# Avalanche growth rate with a hard dead space: solution key

**Problem.** A gallium nitride i-layer of width $w=$ 200 nm carries a uniform field $F=$ 3 × 10⁶ V/cm. One carrier type ionises; the other leaves the layer without ionising. An ionising carrier that starts with no kinetic energy cannot ionise over a dead space $d$. Beyond it, the carrier ionises at the constant rate $a$ per unit length. Find the growth rate $s$ of the mean population, its limits and crossovers, and the numbers for this layer.

**Conventions.** The ionising carriers travel along $+x$. One of them starts at $x=0$ with no kinetic energy. Each ionisation leaves two carriers of this type, the primary and the secondary. Both restart with no kinetic energy and then evolve independently. There is no recombination. The mean population $m(x)$ is the expected number of ionising carriers that cross the plane at $x$. Logarithms are natural, and $L=\ln 2$.

## (a) Which groups of parameters matter?

The rate $s$ depends on $a$, an inverse length, and on $d$, a length. They form one dimensionless group, so

$$\delta=ad,\qquad \frac{s}{a}=\sigma(\delta).$$

The population at the end of the layer has one further length, $w$. Hence $m(w)$ is a function of $\delta$ and $aw$.

The dead space brings in the field. If the carrier gains energy $qF$ per unit length without loss until it reaches the threshold energy $E_{\rm th}$, then

$$d=\frac{E_{\rm th}}{qF},\qquad \delta=\frac{aE_{\rm th}}{qF}.$$

## (b) Derive the growth rate

The distance from a restart to the next ionisation has the density

$$h(y)=a\,e^{-a(y-d)}\quad (y>d),\qquad h(y)=0\quad (y<d).$$

Let $H(x)$ be its integral from 0 to $x$. Either the first carrier has not ionised before $x$, or it ionised at some $y$ and was replaced by two fresh carriers. Therefore

$$m(x)=1-H(x)+2\int_0^x h(y)\,m(x-y)\,dy .$$

Multiply by $e^{-sx}$ and choose $s$ so that $2h(y)e^{-sy}$ is a normalised probability density:

$$1=2\int_d^\infty a\,e^{-a(y-d)}e^{-sy}\,dy=\frac{2a\,e^{-sd}}{s+a}.$$

This gives the growth equation

$$s+a=2a\,e^{-sd}.$$

For $d>0$ the left side rises with $s$ and the right side falls. At $s=0$ the left side is smaller ($a<2a$), and at $s=a$ it is larger ($2a>2ae^{-ad}$). There is thus one real root, and $0<s<a$.

To solve for it, set $u=(s+a)d$. Then $u=2\delta e^{\delta-u}$, or $ue^u=2\delta e^\delta$, and

$$\boxed{\,s=\frac{W_0(2ad\,e^{ad})}{d}-a\,},\qquad u=W_0(2\delta e^\delta).$$

Here $W_0$ is the principal branch of the Lambert function.

The exponential law is the large-$x$ form of $m(x)$. The weighted density $2he^{-sy}$ is an exponential density of rate $s+a$ shifted by $d$, so its mean is $d+1/(s+a)$. The function $e^{-sx}[1-H(x)]$ is decreasing and integrable, with integral $[1-\tfrac12]/s=1/(2s)$. The key renewal theorem then gives

$$m(x)e^{-sx}\to C=\frac{1}{2s\,[\,d+1/(s+a)\,]}=\frac{1+\sigma}{2\sigma(1+u)} .$$

## (c) Small $\delta$: short dead space or low rate

In scaled form the growth equation is $1+\sigma=2e^{-\sigma\delta}$. Insert $\sigma=1+c_1\delta+c_2\delta^2$ and expand the right side:

$$2e^{-\sigma\delta}=2-2\delta+(1-2c_1)\delta^2+O(\delta^3).$$

Matching powers gives $c_1=-2$ and $c_2=1-2c_1=5$. Hence

$$s=a\left[1-2ad+5(ad)^2+O\big((ad)^3\big)\right].$$

The limit $d\to0$ at fixed $a$ is $s=a$. The limit $a\to0$ at fixed $d$ is $s\simeq a$, with the first correction $-2a^2d$.

For the prefactor, $1+\sigma=2-2\delta$ and $1+u=1+2\delta$ to first order, so

$$C=\frac{2-2\delta}{2(1-2\delta)(1+2\delta)}+O(\delta^2)=1-\delta+O(\delta^2).$$

Writing $Ce^{sx}=e^{s(x-x_0)}$ defines an offset $x_0=-\ln C/s$. To leading order $x_0=\delta/a=d$: the asymptotic exponential, extrapolated back to one carrier, starts one dead space into the layer.

## (d) Large $\delta$: long dead space or high rate

Set $y=sd$. The growth equation becomes $e^{-y}=\tfrac12(1+y/\delta)$, or

$$y=L-\ln(1+y/\delta).$$

Iteration from $y=L$ gives first $y=L-L/\delta$, and then

$$s=\frac{L}{d}\left[1-\frac1\delta+\frac{1+L/2}{\delta^2}+O(\delta^{-3})\right].$$

At fixed $d$ and $a\to\infty$ the rate saturates at $L/d$, which is one doubling per dead space. At fixed $a$ and $d\to\infty$ it falls as $L/d$. Since $y>0$ makes the logarithm positive, $s<L/d$ at every finite $\delta$.

In this limit $u\to\delta+L$ and $\sigma\to L/\delta$, so $C\to1/(2L)$. The offset tends to $d\ln(2L)/L$, or 0.471 dead spaces.

## (e) Where are the crossovers?

**Intersection of the limits.** The leading forms $s=a$ and $s=L/d$ meet at $\delta=L=$ 0.693. At that point the growth equation gives $\sigma=$ 0.457.

**Ends of the transition.** The growth equation can be inverted explicitly:

$$\delta=\frac{1}{\sigma}\ln\frac{2}{1+\sigma},\qquad \delta=\frac{y}{2e^{-y}-1}.$$

The rate is 9/10 of $a$ at $\delta=$ 0.0570. It is 9/10 of $L/d$ at $\delta=$ 8.69. These two values bound the transition at a tolerance of 1/10.

The growth rate lies below both limiting forms throughout, and its relative distance from the lower of the two is greatest where they meet. The figure shows $s/a$ against $\delta$ on logarithmic axes, together with the limits $s=a$ and $s=L/d$; in this scaled form no other parameter has to be fixed. The vertical lines mark the ends of the transition, $\delta=$ 0.0570 and $\delta=$ 8.69.

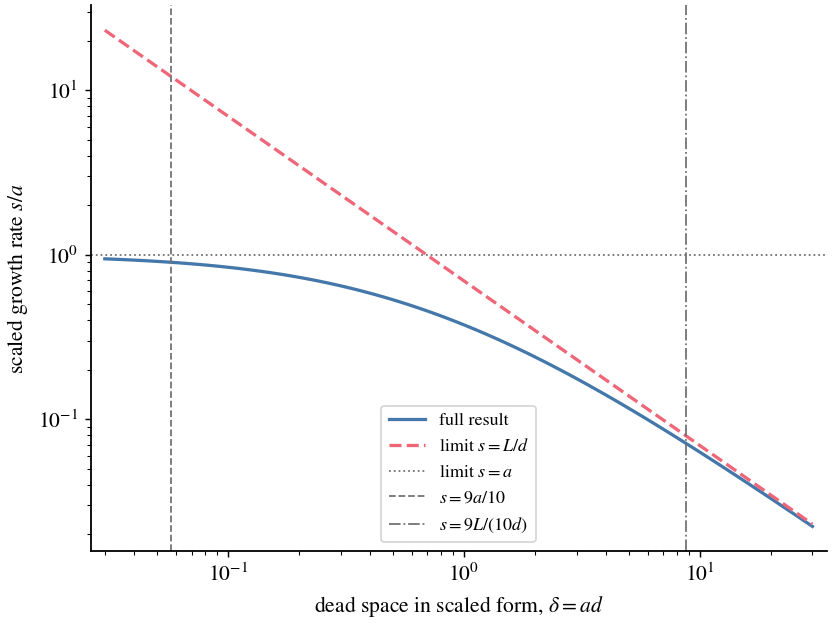

**Sensitivity.** Differentiate the growth equation with respect to $d$ at fixed $a$, using $2ae^{-sd}=s+a$:

$$\frac{\partial s}{\partial d}=-(s+a)\left(s+d\frac{\partial s}{\partial d}\right)
\;\Rightarrow\;
\frac{\partial\ln s}{\partial\ln d}=-\frac{u}{1+u}.$$

Because $s=a\,\sigma(ad)$, the logarithmic slope in $a$ is larger by one:

$$\frac{\partial\ln s}{\partial\ln a}=\frac{1}{1+u}.$$

The two slopes have equal magnitude at $u=1$, where $2\delta e^\delta=e$ and $\delta=W_0(e/2)=$ 0.685.

**Bounds for every $\delta>0$.** The mean distance between ionisations is $\ell=d+1/a$. Since $e^{-sy}$ is convex in $y$, Jensen's inequality gives $\tfrac12=\langle e^{-sy}\rangle>e^{-s\ell}$, so $s\ell>L$.

For the upper bound, test the growth equation at $s=1/\ell$. With $t=\delta/(1+\delta)$, the left side minus the right side, divided by $a$, is $g(t)=2-t-2e^{-t}$. This function is concave, with $g(0)=0$ and $g(1)=1-2/e>0$. Hence $g>0$ for $0<t<1$, and the root lies below $1/\ell$. Together,

$$\frac{L}{1+\delta}<\frac{s}{a}<\frac{1}{1+\delta}.$$

The upper bound is approached as $\delta\to0$, the lower one as $\delta\to\infty$.

| $\delta$ | $L/(1+\delta)$ | $s/a$ | $1/(1+\delta)$ | $\partial\ln s/\partial\ln a$ |
|---|---|---|---|---|
| 1/10 | 0.630 | 0.839 | 0.909 | 0.845 |
| 1/2 | 0.462 | 0.532 | 0.667 | 0.566 |
| 2 | 0.231 | 0.239 | 0.333 | 0.287 |
| 10 | 0.0630 | 0.0632 | 0.0909 | 0.0860 |

**Field.** Hold $a$ and $E_{\rm th}$ fixed and vary $F$ through $d$ alone. Then

$$s\simeq a\left(1-\frac{2aE_{\rm th}}{qF}\right)\ \text{(high field)},\qquad
s\simeq \frac{L\,qF}{E_{\rm th}}\left(1-\frac{qF}{aE_{\rm th}}\right)\ \text{(low field)}.$$

The leading forms meet at $F_c=aE_{\rm th}/(qL)$.

## (f) How does the layer width enter?

Each ionisation adds one carrier, so $m$ is one plus the expected number of ionisations. Generation $n$ contains $2^{n-1}$ possible ionisations. Each lies at the sum of $n$ independent free distances, which is $nd$ plus a gamma-distributed length. With $N=\lfloor w/d\rfloor$,

$$m(w)=1+\sum_{n=1}^{N}2^{n-1}P\big(n,a(w-nd)\big),\qquad P(n,z)=\frac{1}{(n-1)!}\int_0^z t^{n-1}e^{-t}dt .$$

**Narrow layer.** For $w\le d$, $m=1$. For $d\le w\le2d$, $m=2-e^{-a(w-d)}$.

**Low rate at fixed $w$ and $d$.** For $w>2d$, the terms $n=1$ and $n=2$ give

$$m=1+a(w-d)+a^2\left[(w-2d)^2-\tfrac12(w-d)^2\right]+O(a^3).$$

**High rate at fixed $w$ and $d$.** If $w/d$ is not an integer and $N\ge1$, every $P$ tends to one and $m\to2^N$. The last generation has the slowest exponential approach. With $z=a(w-Nd)$, the leading correction is

$$2^N-m\simeq 2^{N-1}\frac{z^{N-1}e^{-z}}{(N-1)!}.$$

**Wide layer.** At fixed $\delta$, part (b) gives $m\simeq Ce^{sw}$. For small $\delta$ its logarithm is

$$\ln m\simeq aw-\delta(1+2aw).$$

The two dead-space corrections, one from $C$ and one from $s$, are equal at $w=1/(2a)$. Below this width the prefactor correction is larger; above it, the rate correction is larger.

**From staircase to exponential at large $\delta$.** The Laplace transform of $m$ has poles at the complex roots $p$ of $p+a=2ae^{-pd}$. With $z_k=L+2\pi ik$, the expansion of part (d) becomes

$$pd=z_k-\frac{z_k}{\delta}+\frac{z_k+z_k^2/2}{\delta^2}+\dots$$

The real parts for $k=0$ and $k=\pm1$ differ by $2\pi^2/\delta^2$. Relative to the exponential, the first ripple therefore decays over the length

$$w_r=\frac{\delta^2d}{2\pi^2}=\frac{a^2d^3}{2\pi^2}.$$

This length marks the crossover from the staircase to the smooth exponential when $\delta$ is large.

**Breakdown.** Since $P\le1$, the sum obeys $m(w)\le2^N$. With one ionising carrier type the mean gain is finite at every finite width, so this model has no avalanche breakdown at which the mean gain diverges.

## (g) Numbers for the layer

**Inputs.** The compiled band gap of wurtzite GaN is 3.44 eV at 300 K (Wing 2021). The threshold is taken as $E_{\rm th}=rE_g$ with an assumed factor $r=$ 1.5. The rate beyond the dead space is an assumed $a=$ 5 × 10⁴ cm$^{-1}$. The results below belong to this model layer.

**Scales.** The threshold energy is 5.16 eV and the voltage across the layer is 60 V. These give

- $d=$ 17.2 nm;
- $\delta=$ 0.0860;
- $aw=$ 1;
- $w/d=$ 11.6, so $N=$ 11.

**Growth rate.** The Lambert formula gives $u=$ 0.160 and

$s=$ 4.29 × 10⁴ cm$^{-1}$, or $s/a=$ 0.8578.

The dead space lowers the growth rate by 14.2 %. The expansion of part (c) gives $s/a=$ 0.8280 to first order and 0.8650 to second order.

**Position between the limits.** For this $d$, the transition starts at $a=$ 3.31 × 10⁴ cm$^{-1}$, the leading forms meet at 4.03 × 10⁵ cm$^{-1}$, and the transition ends at 5.05 × 10⁶ cm$^{-1}$. The assumed rate lies between the first and second values, on the short-dead-space side of the transition. At fixed $a$ and $E_{\rm th}$, the crossover field is $F_c=$ 3.72 × 10⁵ V/cm, below the field in the layer.

**Sensitivity.** A relative change of $a$ is passed to $s$ with the factor 0.862. For $d$ the factor is −0.138.

**Mean population at the end of the layer.**

| Expression | $m(w)$ |
|---|---|
| Sum over generations | 2.202 |
| $Ce^{sw}$ with $C=$ 0.934 | 2.202 |
| Small-$\delta$ form $e^{aw-\delta(1+2aw)}$ | 2.100 |
| Low-rate form to order $a^2$ | 2.182 |
| No dead space, $e^{aw}$ | 2.718 |
| High-rate limit $2^N$ | 2048 |

The sum over generations and $Ce^{sw}$ agree to within one part in a million, so this layer is in the wide-layer regime. The offset of the exponential is $x_0=$ 16.0 nm, compared with its small-$\delta$ limit $d=$ 17.2 nm.

**Final answer.** The asymptotic growth rate is $s=W_0(2ad\,e^{ad})/d-a$. It runs from $a$ at $ad\to0$ to $\ln2/d$ at $ad\to\infty$. For the model layer it is 4.29 × 10⁴ cm$^{-1}$, and the mean population at the end of the layer is 2.20.